# Return of ions in pulsed sputtering: solution key

**Premises and conventions.** The target voltage is on for $0<t<T$. While it is on, sputtered atoms are ionised at a constant rate $G$ (ions per unit time); while it is off, no ions are created. An ion stays in the ionisation region for a random time with an exponential distribution of mean $\tau$, whether the voltage is on or off. An ion that leaves while the voltage is on returns to the target with probability $\beta$ and otherwise reaches the substrate. An ion that leaves while the voltage is off reaches the substrate. The abbreviation $x=T/\tau$ is used throughout.

## Problem 1. Ions left at the end of the pulse

A single pulse starts with an empty ionisation region. Find the fraction $S$ of all created ions that are still in the region at $t=T$.

**Solution.** An ion created at time $t$ must stay for at least $T-t$ to be present at the end of the pulse. The exponential distribution gives this the probability $e^{-(T-t)/\tau}$. Since creation is constant, the creation times are uniformly distributed over the pulse, and the fraction is the mean of this probability:

$$S=\frac1T\int_0^T e^{-(T-t)/\tau}\,dt=\frac{\tau}{T}\left(1-e^{-T/\tau}\right)=\frac{1-e^{-x}}{x}.$$

These ions leave in the afterglow, so none of them returns to the target.

## Problem 2. Effective return probability

Let $\beta_1$ be the number of ions returned to the target divided by the number created, for a single pulse followed by an unlimited afterglow. Find $\beta_1$ from Problem 1, and confirm it from the ion population $n(t)$.

**Solution.** The fraction $1-S$ leaves during the pulse, and a part $\beta$ of it returns. Hence

$$\boxed{\beta_1=\beta\left[1-\frac{\tau}{T}\left(1-e^{-T/\tau}\right)\right]}$$

For the confirmation, an exponential residence time means a loss rate $n/\tau$. During the pulse

$$\frac{dn}{dt}=G-\frac n\tau,\qquad n(0)=0,\qquad n(t)=G\tau\left(1-e^{-t/\tau}\right).$$

Ions return at the rate $\beta n/\tau$, and $GT$ ions are created. Therefore

$$\beta_1=\frac{\beta}{GT}\int_0^T\frac{n}{\tau}\,dt=\frac{\beta}{T}\int_0^T\left(1-e^{-t/\tau}\right)dt,$$

which integrates to the same expression.

## Problem 3. Short and long pulses

Find the leading behaviour of $\beta_1$ for $x\to0$ and $x\to\infty$. Give a bound on the error of the short-pulse form.

**Solution.** For $u>0$, integrating $e^{-v}<1$ over $0<v<u$ gives $1-e^{-u}<u$. Integrating this inequality once more gives $u-1+e^{-u}<u^2/2$. Together,

$$1-u<e^{-u}<1-u+\frac{u^2}{2}.$$

Since $S$ is the mean of $e^{-u}$ over $0<u<x$, averaging the three members yields

$$\beta\left(\frac x2-\frac{x^2}{6}\right)<\beta_1<\beta\,\frac x2 .$$

Thus, for short pulses,

$$\beta_1\to\frac{\beta T}{2\tau}.$$

This form lies above $\beta_1$ by less than the fraction $x/3$ of its own value. The factor $1/2$ arises because an ion has, on average, half the pulse left after its creation.

For long pulses $e^{-x}\to0$, so $\beta_1\approx\beta(1-\tau/T)$, which tends to $\beta$.

## Problem 4. A train with finite gaps

Pulses of length $T$ are now separated by gaps of length $s$, in an unending train. Ions that survive a gap are again exposed to the voltage in the next pulse. Find the effective return probability $\beta_{\rm tr}$. Then find its limit when $T\to0$ at fixed $s/T$.

**Solution.** Let $a=e^{-T/\tau}$ and $b=e^{-s/\tau}$ be the probabilities of surviving a full pulse and a full gap. An ion reaches the end of the pulse in which it was created with probability $S$. It then leaves in the first gap with probability $1-b$. To leave in the second gap it must first survive one gap and one pulse, which adds a factor $ab$, and so on for each later gap. The probability of leaving in any gap is

$$\eta=S(1-b)\sum_{j=0}^{\infty}(ab)^j=\frac{1-a}{x}\,\frac{1-b}{1-ab}.$$

All other ions leave during a pulse, so

$$\beta_{\rm tr}=\beta(1-\eta)=\beta\left[1-\frac{\tau}{T}\,\frac{(1-a)(1-b)}{1-ab}\right].$$

For $s\to\infty$, $b\to0$ and $\beta_{\rm tr}\to\beta_1$. For finite $s$, $ab<b$ makes the factor $(1-b)/(1-ab)$ smaller than 1, so $\beta_{\rm tr}>\beta_1$.

When $T\to0$ at fixed $s/T$, the expansions $1-a\approx T/\tau$, $1-b\approx s/\tau$ and $1-ab\approx(T+s)/\tau$ give

$$\eta\to\frac{s}{T+s},\qquad \beta_{\rm tr}\to\beta\,\frac{T}{T+s}.$$

The return probability then tends to $\beta$ times the duty cycle, not to zero. The form $\beta T/(2\tau)$ therefore requires two conditions: $T\ll\tau$ and $s\gg\tau$.

## Problem 5. What reaches the substrate

A fraction $\alpha$ of the sputtered atoms is ionised, with $0<\alpha<1$. All the others reach the substrate as neutrals. For an effective return probability $\beta_{\rm e}$, find the fraction $D$ of sputtered atoms that reaches the substrate and the ion share $\Phi$ of this flux. Atoms sputtered by returning ions count as newly sputtered atoms.

**Solution.** Per sputtered atom, $\alpha\beta_{\rm e}$ returns, $\alpha(1-\beta_{\rm e})$ arrives as ions and $1-\alpha$ arrives as neutrals. Hence

$$D=1-\alpha\beta_{\rm e},\qquad \Phi=\frac{\alpha(1-\beta_{\rm e})}{1-\alpha\beta_{\rm e}}.$$

The derivatives are

$$\frac{dD}{d\beta_{\rm e}}=-\alpha,\qquad \frac{d\Phi}{d\beta_{\rm e}}=-\frac{\alpha(1-\alpha)}{(1-\alpha\beta_{\rm e})^2}.$$

Both are negative: at fixed $\alpha$, a lower return probability raises the arriving fraction and its ion share together.

## Problem 6. Chopped pulse train on a Cu target

A model Cu target is driven by one of two unending trains:

- **Long pulses:** on for 100 µs, off for 600 µs.
- **Chopped pulses:** on for 10 µs, off for 60 µs.

The model assumes $\tau=$ 20 µs, $\beta=$ 0.9 and $\alpha=$ 0.8, with the same values and the same sputtering rate during the on-time of both trains. Compare the return probabilities and the Cu fluxes to the substrate.

**Solution.** Ten chopped periods last as long as one long period and contain the same on-time. Both trains therefore have the duty cycle 0.143 and sputter the same number of Cu atoms per unit time on average. Problems 4 and 5, with $\beta_{\rm e}=\beta_{\rm tr}$, give:

| Quantity | Long pulses | Chopped pulses |
|---|---:|---:|
| $x=T/\tau$ | 5.00 | 0.500 |
| Fraction $S$ present at end of own pulse | 0.199 | 0.787 |
| Fraction $\eta$ leaving in gaps | 0.199 | 0.771 |
| Return probability $\beta_{\rm tr}$ | 0.721 | 0.206 |
| Arriving fraction $D$ | 0.423 | 0.835 |
| Ion share $\Phi$ | 0.527 | 0.761 |

Chopping multiplies the Cu flux to the substrate by 1.97 and also raises its ion share. Both changes follow from the larger fraction of ions that leave while the voltage is off.

The chopped case also shows the effect of each approximation:

- The short-pulse form $\beta T/(2\tau)$ gives 0.225.
- The single-pulse result of Problem 2 gives $\beta_1=$ 0.192, which is lower because the pulse has a finite length.
- The train result is $\beta_{\rm tr}=$ 0.206, which is higher than $\beta_1$ because some ions survive the gap and meet the next pulse.

Chopping ever more finely at the same duty cycle would bring the return probability to the limit $\beta T/(T+s)=$ 0.129. These numbers are results of the model with its assumed $\tau$, $\beta$ and $\alpha$.

As the pulses are shortened at a fixed duty cycle, the return probability of the train falls and levels off at $\beta T/(T+s)$, while the single-pulse result continues towards zero; for long pulses the two merge. The curves show $\beta_{\rm tr}$ and $\beta_1$ against the pulse length $T$, with $s/T=$ 6, $\tau=$ 20 µs and $\beta=$ 0.9 held fixed, and the vertical lines mark the two pulse lengths compared here.

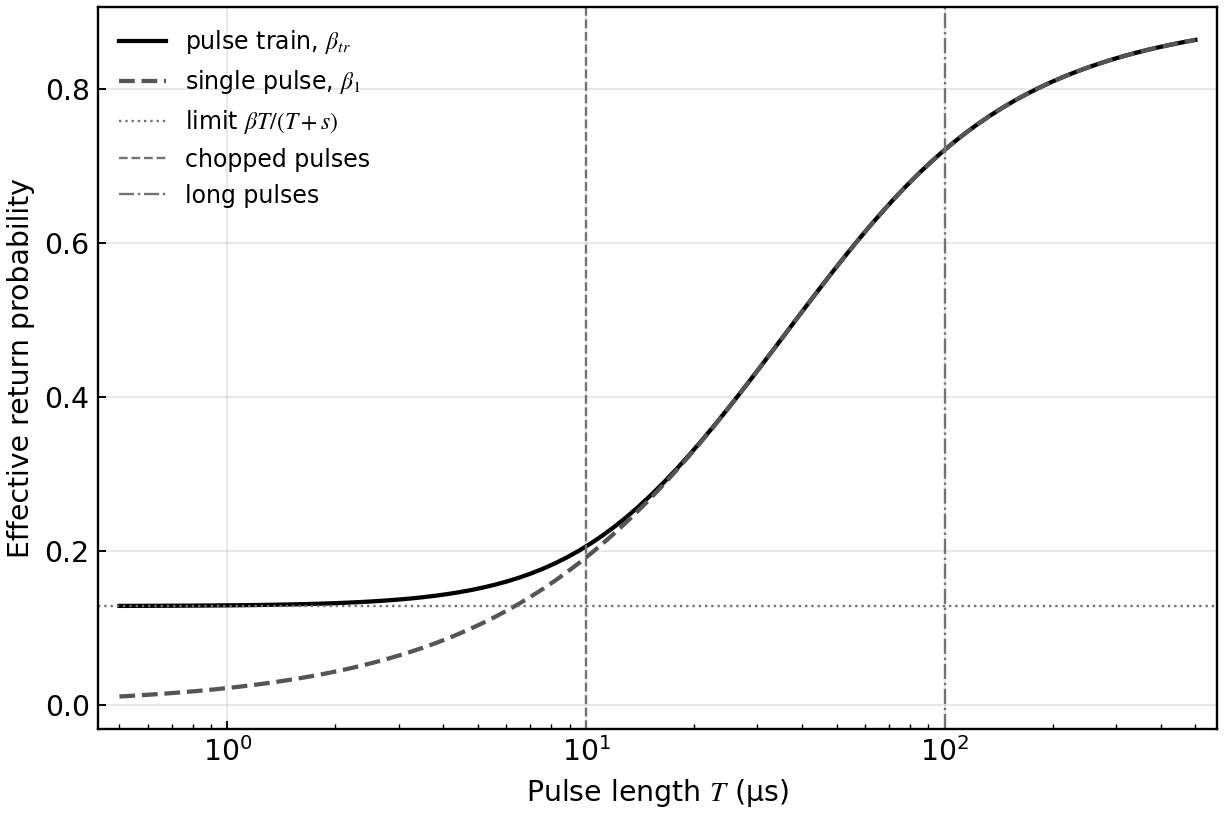

